\section*{Premises}

\begin{enumerate}
\item One mechanical mode: effective mass $m$, angular frequency $\Omega$, viscous damping rate $\Gamma$. The coordinate $x$ is measured from the mean position under illumination.
\item One optical mode $a$ with a single port of energy decay rate $\kappa$. The interaction is $-\hbar G x\,a^\dagger a$, so a displacement $x$ lowers the optical frequency by $Gx$.
\item The drive is a coherent state, tuned to the optical resonance at the mean position. The mean intracavity amplitude $\alpha$ is taken real and positive; $\alpha^2$ is the photon number.
\item Equations are kept to first order in the fluctuations of light and motion.
\item The mechanical bath is in equilibrium at temperature $T$ and uncorrelated with the light.
\item All optical loss occurs after the cavity and is described by a beam splitter of transmission $\eta$, with vacuum at its open port. The homodyne detector that follows is ideal.
\end{enumerate}

\textbf{Conventions.} From here on, $a$ denotes the fluctuation about $\alpha$ in the frame of the drive. Fourier transforms are $f(\omega)=\int f(t)e^{i\omega t}dt$, and $\omega>0$. Quadratures are $X=a+a^\dagger$ (amplitude) and $Y=-i(a-a^\dagger)$ (phase). The symmetrised two-sided spectral density is
\begin{equation}
2\pi\delta(\omega-\omega')\,S_{AB}(\omega)=\tfrac12\langle A(\omega)B(\omega')^\dagger+B(\omega')^\dagger A(\omega)\rangle .
\end{equation}
Vacuum input, $\langle a_{\rm in}(t)a_{\rm in}^\dagger(t')\rangle=\delta(t-t')$, gives $S_{XX}=S_{YY}=1$ and $S_{XY}=0$. Shot noise therefore equals 1.

\section*{1. Light: what is read and what pushes back}

The linearised Langevin equation and the port condition are
\begin{equation}
\dot a=-\tfrac{\kappa}{2}a+iG\alpha x+\sqrt\kappa\,a_{\rm in},\qquad a_{\rm out}=\sqrt\kappa\,a-a_{\rm in}.
\end{equation}
The term in $x$ is imaginary, so it cancels in $X$ and doubles in $Y$:
\begin{equation}
X=\frac{\sqrt\kappa\,X_{\rm in}}{\kappa/2-i\omega},\qquad
Y=\frac{\sqrt\kappa\,Y_{\rm in}+2\alpha Gx}{\kappa/2-i\omega}.
\end{equation}
Write $\kappa/2-i\omega=|\kappa/2-i\omega|e^{-i\varphi}$ and define
\begin{equation}
k(\omega)=\frac{2\alpha G\sqrt\kappa}{\sqrt{\kappa^2/4+\omega^2}} .
\end{equation}
The port condition then gives
\begin{equation}
X_{\rm out}=e^{2i\varphi}X_{\rm in},\qquad Y_{\rm out}=e^{2i\varphi}Y_{\rm in}+e^{i\varphi}k\,x .
\end{equation}
The force is $-\partial H/\partial x$. Its fluctuating part is
\begin{equation}
F_{\rm ba}=\hbar G\alpha X=\tfrac12\hbar k\,e^{i\varphi}X_{\rm in}.
\end{equation}
Absorb the phases: $X'=e^{i\varphi}X_{\rm in}$, $Y'=e^{i\varphi}Y_{\rm in}$, and take the common factor $e^{i\varphi}$ out of both output quadratures. A common phase factor changes no spectral density, so
\begin{equation}
X_{\rm out}\to X',\qquad Y_{\rm out}\to Y'+k\,x,\qquad F_{\rm ba}=\tfrac12\hbar k\,X' .
\label{io}
\end{equation}
The phase quadrature records $x$; the amplitude quadrature drives $x$. Since $F_{\rm ba}$ does not contain $x$, the light alters neither $\Omega$ nor $\Gamma$.

\section*{2. Motion}

From $m(\ddot x+\Gamma\dot x+\Omega^2x)=F_{\rm th}+F_{\rm ba}$,
\begin{equation}
x=\chi(F_{\rm th}+F_{\rm ba}),\qquad
\chi=\frac{1}{m(\Omega^2-\omega^2-i\Gamma\omega)}=|\chi|e^{i\psi}.
\end{equation}
Hence $\mathrm{Im}\,\chi=m\Gamma\omega|\chi|^2>0$. The fluctuation-dissipation theorem for the bath gives
\begin{equation}
S_{\rm th}=2\hbar m\Gamma\omega\,(n+\tfrac12),\qquad n=\frac{1}{e^{\hbar\omega/k_BT}-1}.
\end{equation}
By \eqref{io} the back-action force has $S_{\rm ba}=\hbar^2k^2/4$. Two dimensionless numbers carry the rest:
\begin{equation}
K=\tfrac12\hbar k^2|\chi|,\qquad C_q=\frac{S_{\rm ba}}{S_{\rm th}} .
\end{equation}
To express them by rates, let $x_z^2=\hbar/(2\Omega m)$, $g=Gx_z\alpha$ and
\begin{equation}
C=\frac{4}{\kappa\Gamma}\,\frac{g^2}{1+4\omega^2/\kappa^2} .
\label{coop}
\end{equation}
Then $k^2x_z^2=4\Gamma C$, that is $\tfrac12\hbar k^2=4\Gamma\Omega\,mC$, and
\begin{equation}
K=\frac{4\Gamma\Omega\,C}{\sqrt{(\Omega^2-\omega^2)^2+\Gamma^2\omega^2}},\qquad
C_q=\frac{\Omega}{\omega}\,\frac{C}{n+\frac12}.
\label{KC}
\end{equation}

\section*{3. Spectrum of a general quadrature}

The detector measures
\begin{equation}
Q_\theta=\sqrt\eta\,(X_{\rm out}\cos\theta+Y_{\rm out}\sin\theta)+\sqrt{1-\eta}\,V,
\end{equation}
with $V$ a vacuum quadrature. Insert \eqref{io} and collect the independent noises, using $k\chi\cdot\hbar k/2=Ke^{i\psi}$:
\begin{equation}
\begin{aligned}
Q_\theta={}&\sqrt\eta\,\big[(\cos\theta+Ke^{i\psi}\sin\theta)X'+\sin\theta\,Y'\\
&+k\chi\sin\theta\,F_{\rm th}\big]+\sqrt{1-\eta}\,V .
\end{aligned}
\end{equation}

\textbf{The record is classical.} Per $2\pi\delta(\omega-\omega')$, $[X',Y'^\dagger]=2i$ and $[F_{\rm th},F_{\rm th}^\dagger]=2\hbar m\Gamma\omega$. Apart from the factor $\eta$, the light contributes $-2\hbar k^2\,\mathrm{Im}\,\chi\,\sin^2\theta$ to the commutator of $Q_\theta(\omega)$ with $Q_\theta(\omega')^\dagger$. The bath contributes
\begin{equation}
k^2|\chi|^2\,2\hbar m\Gamma\omega\sin^2\theta=2\hbar k^2\,\mathrm{Im}\,\chi\,\sin^2\theta .
\end{equation}
The sum vanishes, and $V$ commutes with itself at different times. Thus $Q_\theta$ also commutes with itself at different times, and its symmetrised spectrum is the spectrum of the record.

\textbf{The spectrum.} Add the squared moduli. The bath term is $k^2|\chi|^2S_{\rm th}=K^2/C_q$, and
\begin{equation}
|\cos\theta+Ke^{i\psi}\sin\theta|^2=\cos^2\theta+K^2\sin^2\theta+K\cos\psi\sin2\theta .
\end{equation}
Therefore
\begin{equation}
S_\theta=1+\eta\,[A\sin^2\theta+B\sin2\theta],
\label{spec}
\end{equation}
\begin{equation}
A=K^2\Big(1+\frac1{C_q}\Big),\qquad B=K\cos\psi=\tfrac12\hbar k^2\,\mathrm{Re}\,\chi .
\end{equation}
$A$ is the recorded motion. $B$ is the real part of the amplitude-phase correlation $S_{X_{\rm out}Y_{\rm out}}=Ke^{-i\psi}$, proportional to $\mathrm{Re}\,\chi$. With $B=0$, $S_\theta\ge1$ at every angle: squeezing requires $B\ne0$.

\section*{4. Optimal quadrature}

Use $\sin^2\theta=(1-\cos2\theta)/2$:
\begin{equation}
S_\theta=1+\eta\Big[\frac A2-\frac A2\cos2\theta+B\sin2\theta\Big].
\end{equation}
The two oscillating terms have joint amplitude $\sqrt{A^2/4+B^2}$. They reach its negative at $\tan2\theta=-2B/A$ with $\cos2\theta>0$. Hence
\begin{equation}
S_{\min}=1-\eta\left[\sqrt{\frac{A^2}4+B^2}-\frac A2\right]
=1-\frac{\eta B^2}{\frac A2+\sqrt{\frac{A^2}4+B^2}} .
\label{smin}
\end{equation}
This lies below 1 whenever $\eta>0$ and $B\ne0$.

\textbf{Bounds.} From $A/2\le\sqrt{A^2/4+B^2}\le A/2+B^2/A$, the last denominator lies between $A$ and $A(1+B^2/A^2)$. Moreover $|B|/A\le1/K$ and
\begin{equation}
\frac{B^2}{A}=\frac{C_q}{1+C_q}\cos^2\psi .
\end{equation}
So
\begin{equation}
\frac{1}{1+K^{-2}}\,\frac{\eta C_q\cos^2\psi}{1+C_q}\;\le\;1-S_{\min}\;\le\;\frac{\eta C_q\cos^2\psi}{1+C_q}.
\label{bounds}
\end{equation}

\textbf{The frequency window.} Two conditions bring both bounds to a common value.
\begin{itemize}
\item $\cos^2\psi\to1$. Since $|\tan\psi|=\Gamma\omega/(|\omega-\Omega|(\omega+\Omega))<\Gamma/|\omega-\Omega|$, it suffices that $\Gamma\ll|\omega-\Omega|$.
\item $K\gg1$. For $\Gamma\ll|\omega-\Omega|\ll\Omega$, \eqref{KC} becomes $K\simeq2\Gamma C/|\omega-\Omega|$, so the condition is $|\omega-\Omega|\ll C\Gamma$.
\end{itemize}
With $|\omega-\Omega|\ll\Omega$ as a further premise,
\begin{equation}
\boxed{\,S_{\min}\simeq1-\eta\,\frac{C_q}{1+C_q},\qquad \Gamma\ll|\omega-\Omega|\ll C\Gamma\,}
\label{window}
\end{equation}
and $C_q\simeq C/(n+\frac12)$. Thermal force noise and optical loss set the remaining noise: \eqref{window} tends to $1-\eta$ as $C_q\to\infty$.

\section*{5. Added displacement noise}

Let $x_0=\chi F_{\rm th}$ be the motion without back-action. For $\sin\theta\ne0$, the estimator $Q_\theta/(\sqrt\eta\,k\sin\theta)$ equals $x_0$ plus optical noise uncorrelated with $x_0$. The added noise is therefore
\begin{equation}
S_{\rm add}=\frac{S_\theta}{\eta k^2\sin^2\theta}-|\chi|^2S_{\rm th}.
\end{equation}
Set $u=\cot\theta$, so that $1/\sin^2\theta=1+u^2$ and $\tfrac12\sin2\theta/\sin^2\theta=u$. With $1/k^2=\tfrac12\hbar|\chi|/K$ the thermal parts cancel:
\begin{equation}
S_{\rm add}=\frac12\,\frac{\hbar|\chi|}{K}\left[\frac{1+u^2}{\eta}+K^2+2\cos\psi\,uK\right].
\label{add}
\end{equation}

\textbf{Phase readout}, $u=0$:
\begin{equation}
S_{\rm add}=\frac{\hbar|\chi|}2\Big[\frac1{\eta K}+K\Big]\ge\frac{\hbar|\chi|}{\sqrt\eta},
\label{phase}
\end{equation}
with equality at $K=1/\sqrt\eta$. The inequality is that of arithmetic and geometric means. If the correlation term in \eqref{add} is deleted, $u=0$ is the best choice, so \eqref{phase} is the minimum without correlations.

\textbf{Variational readout}, $u$ free at the frequency considered. Complete the square in \eqref{add}:
\begin{equation}
S_{\rm add}=\frac12\,\frac{\hbar|\chi|}{K}\left[\frac{(u+\eta K\cos\psi)^2}{\eta}+\frac1\eta+K^2(1-\eta\cos^2\psi)\right].
\end{equation}
The choice $\cot\theta=-\eta K\cos\psi$ removes the first term. Minimising the rest over $K$ gives
\begin{equation}
S_{\rm add}\ge\hbar|\chi|\sqrt{\frac{1-\eta\cos^2\psi}{\eta}},\qquad
K_{\rm opt}=\frac1{\sqrt{\eta(1-\eta\cos^2\psi)}} .
\label{var}
\end{equation}
At $\eta=1$ the two minima are
\begin{equation}
\boxed{\,\hbar|\chi|\ \text{(phase readout)},\qquad \hbar|\chi||\sin\psi|=\hbar|\mathrm{Im}\,\chi|\ \text{(variational readout)}\,}
\end{equation}
The second is reached at $K=1/\sin\psi$ and $\cot\theta=-\cot\psi$, that is $\theta=-\psi$ modulo $\pi$. The correlation cancels the back-action in phase with the driving force; the part out of phase, proportional to $\mathrm{Im}\,\chi$, remains.

The motion itself has $|\chi|^2S_{\rm th}=\hbar\,\mathrm{Im}\,\chi\,(2n+1)$. At $T=0$ this is $\hbar\,\mathrm{Im}\,\chi$, so the least added noise equals the zero-point noise at the same frequency.

\section*{6. Illustration: a model silicon nitride membrane in a cavity}

The model membrane has an assumed frequency $\Omega/2\pi$ of 1~MHz and an assumed damping rate $\Gamma/2\pi$ of 0.1~Hz. The assumed cavity decay rate $\kappa/2\pi$ is 10~MHz, the assumed single-photon coupling $Gx_z/2\pi$ is 100~Hz, and the assumed efficiency $\eta$ is 0.8. The bath is at 0.1~K, the cavity holds 200000 photons, and the record is analysed 10~Hz above $\Omega/2\pi$. The results below belong to this model.

\textbf{Squeezing.} Equations \eqref{coop} and \eqref{KC}, with $g=Gx_z\alpha$, give
\begin{itemize}
\item $n+\frac12$: 2080; $C$: 7690; $C_q$: 3.69; $K$: 154;
\item window ratios $\Gamma/|\omega-\Omega|$: 0.0100, and $|\omega-\Omega|/(C\Gamma)$: 0.0130.
\end{itemize}
The full expression \eqref{smin} gives $S_{\min}$ of 0.37055; the window formula \eqref{window} gives 0.37051. The optimal quadrature lies 4.31~dB below shot noise, at an angle $\theta$ of 5.11~mrad from the amplitude quadrature.

The step from the full expression \eqref{smin} to the window formula \eqref{window} is shown by plotting both against the offset above the mechanical frequency, with 200000 photons, a bath at 0.1 K and $\eta$ of 0.8 held fixed. The two curves coincide well inside the window between $\Gamma$ and $C\Gamma$. Towards either edge the full $S_{\min}$ departs from the formula, and far outside the window it approaches shot noise.

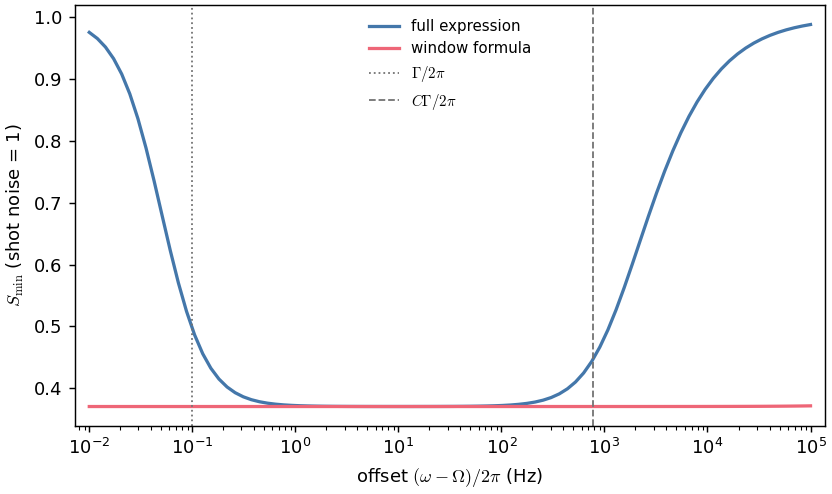

\textbf{Displacement readout.} At the same frequency, the photon number is now adjusted to the optimum of each scheme. Since $K\propto\alpha^2$, the optimal photon number follows by proportion. Noise is given as $S_{\rm add}/x_z^2$, with $\hbar|\chi|/x_z^2=2\Omega m|\chi|$.

\begin{center}
\begin{tabular}{llll}
Readout & $\eta$ & $S_{\rm add}/x_z^2$ (ms) & photons (thousands)\\ \hline
phase & 1 & 15.9 & 1.30\\
variational & 1 & 0.0796 & 260\\
phase & 0.8 & 17.8 & 1.45\\
variational & 0.8 & 7.96 & 3.25
\end{tabular}
\end{center}

The variational minimum is smaller than the phase-readout minimum by a factor of 200 at $\eta=1$, and by a factor of 2.24 at the assumed efficiency.